\paragraph{Premises.} Use atomic units, electron charge $-1$, and $N$ nonrelativistic electrons in a periodic cell. The ions are fixed, their potential $v$ is local, and the total field $\mathbf E=-\dot{\mathbf A}$ is uniform (dipole approximation):
\begin{equation}
H=\sum_i\left[\tfrac12(\mathbf p_i+\mathbf A)^2+v(\mathbf r_i)\right]+\sum_{i<j}w(\mathbf r_i-\mathbf r_j).
\end{equation}

\paragraph{Where the interaction goes.} Parabolic dispersion makes the particle current equal to the kinetic momentum, $\mathbf J=\langle\sum_i(\mathbf p_i+\mathbf A)\rangle$. Total momentum commutes with the kinetic term, and with the interaction because $(\nabla_i+\nabla_j)w(\mathbf r_i-\mathbf r_j)=0$. Ehrenfest's theorem leaves
\begin{equation}\label{eq:balance}
\dot{\mathbf J}=\mathbf F-N\mathbf E,\qquad \mathbf F=-\int_{\rm cell}n\,\nabla v\,d^3r.
\end{equation}
The interaction still acts through the density $n$.

\paragraph{Why a homogeneous gas emits no harmonics.} Define the yield as $Y(\Omega)=|\int\dot{\mathbf J}\,e^{i\Omega t}dt|^2$. For constant $v$, $\mathbf F=0$ and $Y=N^2|\mathbf E(\Omega)|^2$. At any intensity, $Y$ contains no frequency absent from the drive.

\paragraph{The smallest model.} One plane wave has uniform density and feels no lattice force. Take two, $e^{\pm iGx/2}/\sqrt L$, on a ring of length $L=4\pi/G$, with one electron and $v=\Delta\cos Gx$, $\Delta>0$. With Pauli matrices and $\mathbf s=\langle\boldsymbol\sigma\rangle$,
\begin{equation}
H=\frac{G^2}{8}+\frac{A^2}{2}+\frac{GA}{2}\sigma_z+\frac{\Delta}{2}\sigma_x,\qquad J=A+\frac G2s_z.
\end{equation}
The field-free gap is $\Delta$. Heisenberg's equations give
\begin{equation}\label{eq:bloch}
\dot s_x=-GAs_y,\qquad \dot s_y=GAs_x-\Delta s_z,\qquad \dot s_z=\Delta s_y,
\end{equation}
so $\dot J=G\Delta s_y/2-E$.

\paragraph{Comparison with the general law.} The density $n=(1+s_x\cos Gx+s_y\sin Gx)/L$ gives $F=-\int_0^Ln\,v'\,dx=G\Delta s_y/2$. Thus \eqref{eq:balance} survives the truncation exactly, and $\Delta=0$ leaves $\dot J=-E$. A second electron of opposite spin, with interaction $uL\,\delta(x_1-x_2)$, brings the term $u[1+(\sigma_x\otimes\sigma_x+\sigma_y\otimes\sigma_y)/2]$. This commutes with the total $\sigma_z$ and adds no force.

\paragraph{The third harmonic in closed form.} For one electron, set $A=(E_0/\omega)\cos\omega t$, $b=GE_0/\omega$ and $D=\Delta^2-\omega^2$, with $\Delta\ne\omega,3\omega$. Equations \eqref{eq:bloch} give $\ddot s_z+\Delta^2s_z=\Delta b\,s_x\cos\omega t$. Expand the periodic solution about the ground state $\mathbf s=(-1,0,0)$, keeping $|\mathbf s|=1$. Through second order in $b$,
\begin{equation}
s_z=-\frac{\Delta b}{D}\cos\omega t,\qquad
s_x=-1+\frac{b^2(\Delta^2+\omega^2+D\cos2\omega t)}{4D^2}.
\end{equation}
The source term then contains $(\Delta b^3/8D)\cos3\omega t$. Writing $F=G\dot s_z/2=\sum_qF_q\sin q\omega t$, to leading order
\begin{equation}\label{eq:cubic}
F_3=-\frac{3\omega G\Delta\,b^3}{16(\Delta^2-\omega^2)(\Delta^2-9\omega^2)}.
\end{equation}
The third-harmonic yield is proportional to $F_3^2$ and vanishes with the lattice potential.

\paragraph{Beyond the expansion.} Insert the Floquet state $e^{-i\varepsilon t}\sum_kc_ke^{ik\omega t}\chi_k$, with $\chi_k=(1,-(-1)^k)^T/\sqrt2$ and real, normalised $c_k$, into the Schr\"odinger equation:
\begin{equation}
\varepsilon c_k=\left[k\omega-(-1)^k\frac\Delta2\right]c_k+\frac b4(c_{k-1}+c_{k+1}).
\end{equation}
Since $\sigma_y$ and $\sigma_z$ connect even with odd $k$, the harmonics are odd. The force and the differentiated current give, respectively,
\begin{equation}\label{eq:two}
F_q=G\Delta\sum_k(-1)^kc_kc_{k+q},\qquad F_q=-q\omega G\sum_kc_kc_{k+q}.
\end{equation}

\paragraph{Numbers.} Take a wavelength of 3000 nm (photon energy 0.413 eV) and $\Delta$ = 3.35 eV, the compiled direct gap of Si (Tiago 2004). The period $2\pi/G$ = 0.5 nm is assumed, so the results are the model's. Diagonalising with $|k|\le16$ and following the branch that starts from $c_k=\delta_{k0}$ gives $F_3$ in meV/nm:

\begin{center}
\begin{tabular}{cccc}
$E_0$ (V/nm) & Eq.~\eqref{eq:cubic} & force & current\\ \hline
0.1 & −0.3791 & −0.3772 & −0.3772\\
0.4 & −24.26 & −22.47 & −22.47\\
0.8 & −194.1 & −146.7 & −146.7
\end{tabular}
\end{center}

At the strongest field the cubic law overestimates $|F_3|$ by a factor of 1.32, while the two expressions \eqref{eq:two} agree at all three fields, as \eqref{eq:balance} requires.

The Floquet result falls ever further below the cubic law \eqref{eq:cubic} as the field grows, although the cubic law is still only 8.0\% too large at 0.4 V/nm. The plot shows $|F_3|$ against $E_0$ at a fixed wavelength of 3000 nm, with $\Delta$ = 3.35 eV and $2\pi/G$ = 0.5 nm. The force and current expressions \eqref{eq:two} lie on top of each other over the whole range.

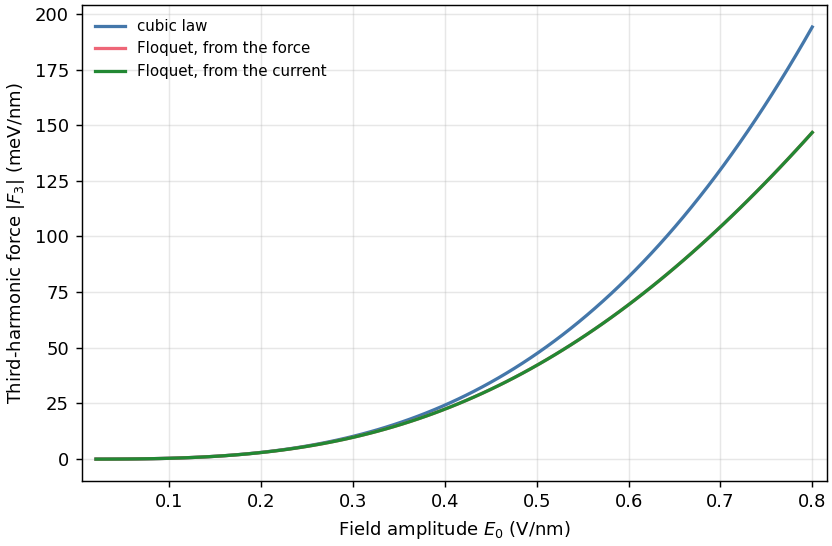

